# Mean-shift importance sampling of a flip-flop hold-time failure

Let $x$ be a standard normal variable with density $\varphi(x)=e^{-x^2/2}/\sqrt{2\pi}$ and upper tail $Q(t)=\int_t^\infty\varphi(x)\,dx$. The failure probability $P=Q(t)$, with $t>0$, is estimated by drawing $x$ from a normal density with mean $t$ and unit variance, and weighting each failing sample. The second moment of the weighted score is

$$M_2=e^{t^2}Q(2t),$$

and the relative variance per sample satisfies

$$V=\frac{M_2}{P^2}-1\sim t\sqrt{\frac{\pi}{2}}\qquad(t\to\infty).$$

Here $\sim$ means that the ratio of the two sides tends to 1. Direct sampling has the relative variance $1/P-1\sim 1/P$.

## From hold slack to a normal tail

Take a model flip-flop whose hold slack $H$ depends linearly on two threshold-voltage deviations, $v_1$ in the capture-clock buffer and $v_2$ in the data path:

$$H=H_0-s_1v_1+s_2v_2 .$$

A hold failure is $H<0$. The deviations are independent normal variables with mean zero and standard deviation $\sigma_V$. The assumed parameters are $\sigma_V=$ 20 mV, $s_1=$ 0.12 ps/mV and $s_2=$ 0.16 ps/mV.

With $s=\sqrt{s_1^2+s_2^2}$, the slack has standard deviation $\sigma_H=s\sigma_V=$ 4 ps. Define

$$x=\frac{s_1v_1-s_2v_2}{s\,\sigma_V},\qquad t=\frac{H_0}{\sigma_H}.$$

Then $x$ is standard normal and $H<0$ is the same event as $x>t$. A failure level of $t=$ 4.5 corresponds to a mean slack $H_0=$ 18 ps.

To give $x$ the mean $t$, shift the means of the two deviations by

$$\Delta v_1=t\sigma_V\frac{s_1}{s},\qquad \Delta v_2=-t\sigma_V\frac{s_2}{s}.$$

These shifts are 54 mV and −72 mV. They put the mean of the sampling density on the failure boundary $H=0$.

The weight is the original density divided by the sampling density. Write $z_i=v_i/\sigma_V$ and let $\mathbf a=(s_1,-s_2)/s$, a unit vector, so that $x=\mathbf a\cdot\mathbf z$. The weight is

$$\exp\!\left(-\frac{|\mathbf z|^2}{2}+\frac{|\mathbf z-t\mathbf a|^2}{2}\right)=e^{-tx+t^2/2}=w(x).$$

It depends on the two deviations through $x$ alone, so the problem is one-dimensional.

## The estimator and its variance

Let $g(x)=\varphi(x-t)$ be the sampling density of $x$. Each sample gives the score $S=w(x)$ if $x>t$, and $S=0$ otherwise. Since $w=\varphi/g$,

$$E_g[S]=\int_t^\infty \frac{\varphi(x)}{g(x)}\,g(x)\,dx=P .$$

The average of $N$ independent scores is therefore an unbiased estimate of $P$. Its variance is $(M_2-P^2)/N$ with $M_2=E_g[S^2]$. Division by $P^2$ gives the relative variance $V/N$, where $V=M_2/P^2-1$. A relative standard error $\varepsilon$ thus requires $N=V/\varepsilon^2$.

In direct sampling the score is 1 with probability $P$ and 0 otherwise. Its variance is $P-P^2$, so its relative variance is $1/P-1$.

## Derivation 1: completing the square

**Second moment.** Insert the weight into the definition:

$$M_2=\int_t^\infty w(x)^2g(x)\,dx=\int_t^\infty w(x)\varphi(x)\,dx .$$

The exponent of the last integrand is

$$-\frac{x^2}{2}-tx+\frac{t^2}{2}=-\frac{(x+t)^2}{2}+t^2 .$$

With $u=x+t$, the lower limit $x=t$ becomes $u=2t$:

$$M_2=e^{t^2}\int_{2t}^\infty\varphi(u)\,du=e^{t^2}Q(2t).$$

**Tail law.** Both $Q(x)$ and $\varphi(x)/x$ tend to zero as $x\to\infty$. Their derivatives are

$$Q'(x)=-\varphi(x),\qquad \left(\frac{\varphi(x)}{x}\right)'=-\varphi(x)\left(1+\frac{1}{x^2}\right).$$

The ratio of the derivatives tends to 1. By L'Hôpital's rule, $Q(x)\sim\varphi(x)/x$.

**Relative variance.** Apply the tail law at $2t$ and at $t$:

$$\frac{M_2}{P^2}\sim e^{t^2}\,\frac{\varphi(2t)}{2t}\,\frac{t^2}{\varphi(t)^2}.$$

Because $\varphi(2t)/\varphi(t)^2=\sqrt{2\pi}\,e^{-t^2}$, the exponentials cancel:

$$\frac{M_2}{P^2}\sim\frac{t\sqrt{2\pi}}{2}=t\sqrt{\frac{\pi}{2}} .$$

The right side grows without bound, so subtracting 1 leaves the leading term unchanged. This proves $V\sim t\sqrt{\pi/2}$.

## Derivation 2: moments of the overshoot

**Reduction to one function.** Under the sampling density, the overshoot $Y=x-t$ is standard normal. The score is

$$S=e^{-tY-t^2/2}\quad\text{for }Y>0,$$

and zero otherwise. Define, for $q>0$,

$$L(q)=\int_0^\infty\varphi(y)e^{-qy}\,dy .$$

The first two moments of the score are then

$$P=e^{-t^2/2}L(t),\qquad M_2=e^{-t^2}L(2t),$$

and their prefactors cancel in the ratio:

$$\frac{M_2}{P^2}=\frac{L(2t)}{L(t)^2}.$$

**Bounds.** For $y\ge0$, $1-y^2/2\le e^{-y^2/2}\le1$. Multiplying by $e^{-qy}/\sqrt{2\pi}$ and integrating gives

$$\frac{1}{\sqrt{2\pi}}\left(\frac1q-\frac1{q^3}\right)\le L(q)\le\frac{1}{\sqrt{2\pi}\,q}.$$

For $t>1$ the lower bound on $L(t)$ is positive. Using opposite bounds in numerator and denominator yields

$$t\sqrt{\frac{\pi}{2}}\left(1-\frac{1}{4t^2}\right)\le V+1\le\frac{t\sqrt{\pi/2}}{(1-1/t^2)^2}.$$

Divided by $t\sqrt{\pi/2}$, both outer expressions tend to 1, so $V\sim t\sqrt{\pi/2}$. The bounds also give the next term. Subtract $t\sqrt{\pi/2}$ from all three parts: the left part becomes $-\sqrt{\pi/2}/(4t)$, and the right part becomes

$$\sqrt{\frac{\pi}{2}}\;\frac{t(2t^2-1)}{(t^2-1)^2}.$$

Both are of order $1/t$, hence

$$V=t\sqrt{\frac{\pi}{2}}-1+O\!\left(\frac1t\right).$$

**Closed form.** Differentiate $L$ under the integral and use $-y\varphi(y)=\varphi'(y)$. Integration by parts gives

$$L'(q)=\int_0^\infty\varphi'(y)e^{-qy}\,dy=qL(q)-\frac{1}{\sqrt{2\pi}} .$$

Multiplication by $e^{-q^2/2}$ turns this into

$$\frac{d}{dq}\left[e^{-q^2/2}L(q)\right]=-\varphi(q).$$

The upper bound on $L$ makes the bracket vanish as $q\to\infty$. Integrating from $q$ to infinity gives $L(q)=e^{q^2/2}Q(q)$. At $q=2t$,

$$M_2=e^{-t^2}e^{2t^2}Q(2t)=e^{t^2}Q(2t).$$

## The hold-time failure in numbers

At $t=$ 4.5 the model has $P=$ 3.40 × 10⁻⁶. The shifted estimator has $V=$ 5.09, the leading term $t\sqrt{\pi/2}$ is 5.64, and the two-term form is 4.64. The bounds place $V$ between 4.57 and 5.24.

For a relative standard error of 0.05, the required sample numbers, to three figures, are 2040 with the shift and 1.18 × 10⁸ without it. The ratio of the two is 5.78 × 10⁴.

The same formulas at three failure levels give:

| $t$ | $V$, shifted | $t\sqrt{\pi/2}$ | $1/P-1$, direct |
|---|---|---|---|
| 3 | 3.39 | 3.76 | 740 |
| 4.5 | 5.09 | 5.64 | 2.94 × 10⁵ |
| 6 | 6.87 | 7.52 | 1.01 × 10⁹ |

The tail law gives $1/P\sim t\sqrt{2\pi}\,e^{t^2/2}$. Division by $V\sim t\sqrt{\pi/2}$ shows how the gain in sample number grows:

$$\frac{1/P-1}{V}\sim2e^{t^2/2}.$$

**A shift that misses the boundary.** If the sampling mean of $x$ is $m$ instead of $t$, the weight becomes $e^{-mx+m^2/2}$. Completing the square as before gives

$$M_2(m)=e^{m^2}Q(t+m),\qquad V(m)=\frac{e^{m^2}Q(t+m)}{Q(t)^2}-1 .$$

At $m=0$ this is the direct value $1/P-1$, and at $m=t$ it is the result above. For $m=$ 4 and $t=$ 4.5, $V(m)=$ 6.30, so the required sample number becomes 2520.

Each curve falls steeply from its direct value at $m=0$ to a minimum close to $m=t$, then rises again when the shift goes well past the boundary. The curves show $V(m)$ on a logarithmic scale for the fixed failure levels $t=$ 3, 4.5 and 6, and the points mark the shift $m=t$.

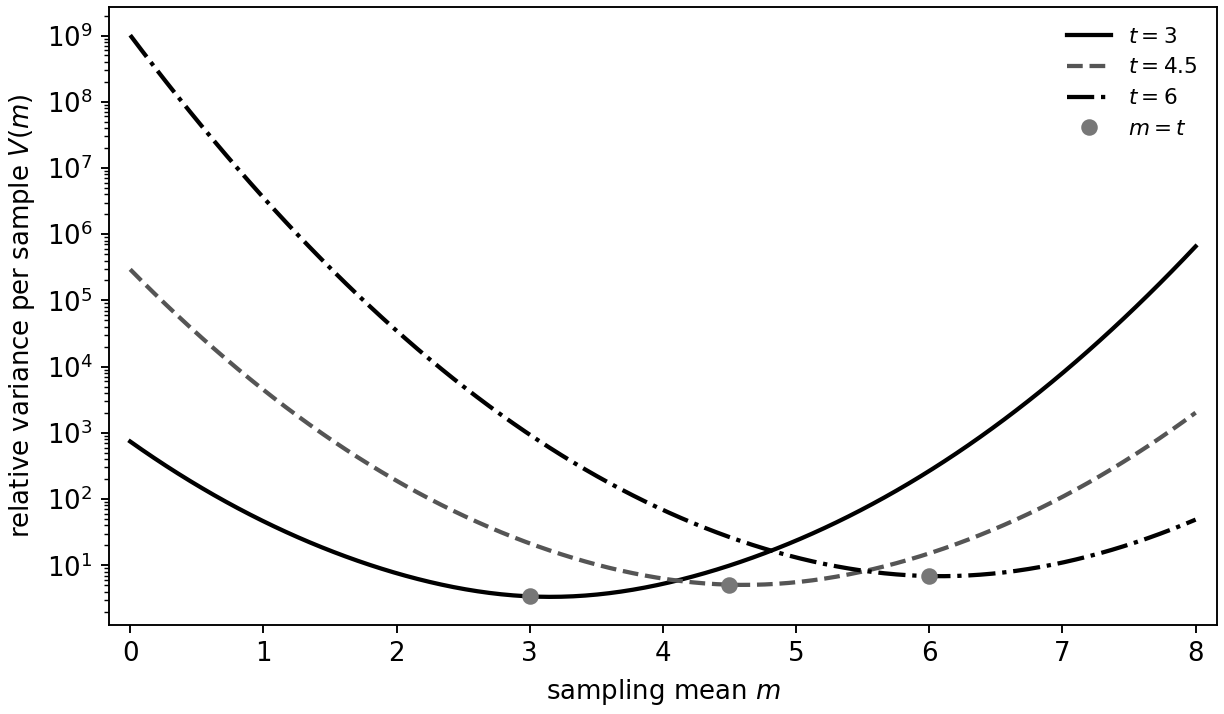

## What each route assumes

Both routes assume a standard normal $x$, a failure region $x>t$, and a normal sampling density with unit variance and mean $t$. For the flip-flop, these premises rest on the linear slack model, the independent normal threshold deviations, and known values of $s_1/s_2$ and $t$. The sample numbers also assume independent samples.

**Derivation 1** uses the equal variances of the two normal densities, which make the logarithm of the weight linear in $x$. Its closed form needs no large-$t$ premise. Its growth law assumes $t\to\infty$ and, through L'Hôpital's rule, supplies a limit without an error bound at finite $t$.

**Derivation 2** uses the standard normal overshoot under the sampling density. Its two-sided bounds require $t>1$ and hold at finite $t$; the growth law follows by letting $t\to\infty$. Its closed form additionally uses the identity $\varphi'(y)=-y\varphi(y)$ and the decay of $L(q)$ at large $q$.